Adiabatic heating of a gas in which N₂O decomposes and forms NO

An external N₂O torch decomposes N₂O upstream of the chamber in which silicon dioxide is oxynitrided. The aim is to find how much the decomposition heats the gas, and how the formation of NO changes that heating. At each line marked PREDICT, write down your answer before reading on.

PREMISES AND CONVENTIONS

The basis is 1 mol of feed, containing y mol of N₂O and 1 − y mol of N₂, with y > 0. It enters at temperature T₀.

• X is the fraction of the N₂O that is consumed, with X > 0.
• b is the net amount of NO leaving, in mol per mol of N₂O consumed.
• The gas leaving contains N₂O, NO, N₂ and O₂, and no other species.
• The flow is steady, no heat crosses the wall, no shaft work is done, and changes of kinetic and potential energy are set to zero.
• The gas is a mixture of ideal gases, so its enthalpy is the sum of the species enthalpies and does not depend on pressure.
• The molar enthalpies of N₂ and O₂ are set to zero at T₀. On this scale N₂O has enthalpy h₁ and NO has enthalpy h₂ at T₀. These are their formation enthalpies at T₀, and both are taken as positive.
• Molar heat capacities at constant pressure do not vary with temperature. N₂O has the value c₁, and the three diatomic gases N₂, O₂ and NO share the value c₂.

The temperature rise is ΔT = T₁ − T₀, where T₁ is the outlet temperature.

STEP 1. COUNT THE ATOMS

The definitions of X and b give two outlet amounts at once:

n(N₂O) = y(1 − X)
n(NO) = yXb

PREDICT: How much O₂ leaves, and what is the largest possible b?

The feed carries y mol of oxygen atoms, so

y = y(1 − X) + yXb + 2n(O₂)
n(O₂) = yX(1 − b)/2

An amount cannot be negative, so b lies between 0 and 1.

The feed carries 2y + 2(1 − y) = 2 mol of nitrogen atoms, so

2 = 2y(1 − X) + yXb + 2n(N₂)
n(N₂) = 1 − y + yX(1 − b/2)

Per mole of N₂O consumed, the net change is therefore

N₂O → b NO + (1 − b/2) N₂ + ((1 − b)/2) O₂

The right side holds b + 1 − b/2 + 1/2 − b/2 = 3/2 mol, whatever the value of b. The total outlet amount is thus 1 + yX/2, and the NO mole fraction at the outlet is

x(NO) = yXb/(1 + yX/2)

STEP 2. WRITE THE ENTHALPY BALANCE

Under the flow premises, the first law says that the enthalpy entering equals the enthalpy leaving.

PREDICT: What is the inlet enthalpy on the chosen scale?

At T₀ the N₂ contributes zero, so

H(in) = y h₁

At the outlet each species carries its enthalpy at T₀ plus its heat capacity times ΔT. Hence

H(out) = y(1 − X)h₁ + yXb h₂ + Cp ΔT

Here Cp is the heat capacity of the whole outlet mixture, per mole of feed.

STEP 3. FIND THE HEAT CAPACITY

The outlet holds y(1 − X) mol of N₂O. The diatomic gases make up the rest:

1 + yX/2 − y(1 − X) = 1 − y + 3yX/2

Multiplying each amount by its molar heat capacity gives

Cp = c₂(1 − y + 3yX/2) + c₁y(1 − X)

The yield b has dropped out, because the number of diatomic molecules does not depend on b and they share one heat capacity.

STEP 4. SOLVE FOR THE TEMPERATURE RISE

PREDICT: Which terms survive when the two enthalpies are set equal?

Set H(in) = H(out) and move the first two outlet terms to the left:

y h₁ − y(1 − X)h₁ − yXb h₂ = Cp ΔT

The first two terms combine to yXh₁. Therefore

ΔT = yX(h₁ − b h₂)/Cp

This is the result. With enthalpies in kJ/mol and Cp in kJ/(mol K) per mole of feed, ΔT is in kelvin.

STEP 5. CHECK WHICH HEAT CAPACITY BELONGS HERE

PREDICT: May Cp be replaced by the heat capacity of the unreacted feed?

The feed has the heat capacity

Cf = c₂(1 − y) + c₁y

Enthalpy is a state function, so you may also heat the feed to T₁ first and let it react there. One mole of N₂O becomes 3/2 mol of diatomic gas, so the heat released per mole consumed at T₁ is

h₁ − b h₂ + (c₁ − 3c₂/2)ΔT

The balance on this path reads

Cf ΔT = yX[h₁ − b h₂ + (c₁ − 3c₂/2)ΔT]

Collecting the terms in ΔT turns the factor on the left into Cf − yX(c₁ − 3c₂/2), which equals Cp. Both paths give the same ΔT. The feed heat capacity goes with the reaction enthalpy at T₁, and the outlet heat capacity goes with the reaction enthalpy at T₀. Combining Cf with enthalpies at T₀ mixes the two paths and gives a wrong ΔT unless c₁ = 3c₂/2 or h₁ = b h₂.

STEP 6. READ OFF THE EFFECT OF NO

PREDICT: If b rises at fixed y and X, does the gas leave hotter or cooler?

Since Cp does not contain b, differentiation gives

dΔT/db = −yXh₂/Cp

This is negative because h₂ is positive. The gas leaves cooler: part of the enthalpy of the N₂O stays in the NO as formation enthalpy. Compared with decomposition to N₂ and O₂ alone,

ΔT(b)/ΔT(0) = 1 − b h₂/h₁

The rise vanishes at b = h₁/h₂. If h₁ < h₂, this value lies below 1, and a larger yield cools the gas.

STEP 7. TEST THE RESULT ON A REACTION ROUTE

Consider a route through oxygen atoms, whose molar enthalpy at T₀ is h₃:

N₂O → N₂ + O, enthalpy change h₃ − h₁
N₂O + O → 2 NO, enthalpy change 2h₂ − h₁ − h₃

PREDICT: The second reaction releases heat if h₁ + h₃ > 2h₂. Does NO formation then add to the net heating?

Add the two reactions:

2 N₂O → N₂ + 2 NO, enthalpy change 2h₂ − 2h₁

The atom enthalpy h₃ cancels: what the second reaction gains from the oxygen atom was spent in the first. Per mole of N₂O the heat released is h₁ − h₂, which is the result of Step 4 at b = 1. This is less than the h₁ released when no NO forms, so the answer is no.

STEP 8. TAKE THE LIMIT OF COMPLETE CONVERSION

At X = 1 no N₂O remains, so c₁ disappears:

ΔT = y(h₁ − b h₂)/[c₂(1 + y/2)]

The denominator contains 1 + y/2 because each mole of N₂O has become 3/2 mol of gas.

NUMERICAL ILLUSTRATION: A TORCH WITH NEARLY COMPLETE CONVERSION

The feed enters the adiabatic zone at T₀ = 1000 K with y = 0.2. The conversion is X = 0.99 and the NO yield is b = 0.2. The model gas has the assumed enthalpies h₁ = 82 kJ/mol and h₂ = 90 kJ/mol at T₀, and the assumed heat capacities c₁ = 54 J/(mol K) and c₂ = 34 J/(mol K).

PREDICT: By what fraction does NO formation lower the temperature rise?

The fraction is b h₂/h₁ = 0.220. The full calculation runs as follows.

Heat released per mole of N₂O consumed:
h₁ − b h₂ = 64 kJ/mol

Heat released per mole of feed:
yX(h₁ − b h₂) = 12.7 kJ/mol

Outlet heat capacity per mole of feed:
Cp = 37.4 J/(mol K)

Temperature rise:
ΔT = 339 K

Outlet temperature:
T₁ = 1339 K

Without NO, the same feed and conversion would give a rise of 434 K, so NO formation lowers the outlet temperature by 95.3 K. The outlet NO mole fraction is 0.0360. Complete conversion at the same yield would give a rise of 342 K. The heating would vanish at b = 0.911, which is above the yield used here. These temperatures are results for the model gas with its assumed enthalpies and heat capacities.

The plot below shows ΔT against the NO yield b for three feed compositions y, with X = 0.99 and the enthalpies and heat capacities of the model gas held fixed. The lines fall more steeply for a feed richer in N₂O, but all of them cross zero at the same yield, b = h₁/h₂ = 0.911. Beyond that yield the gas leaves cooler than it entered.

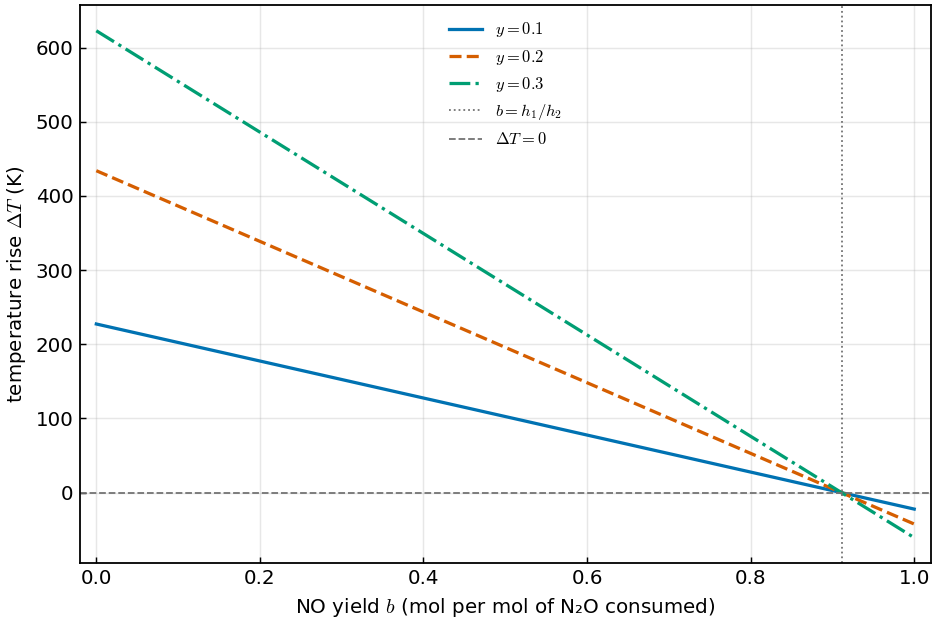

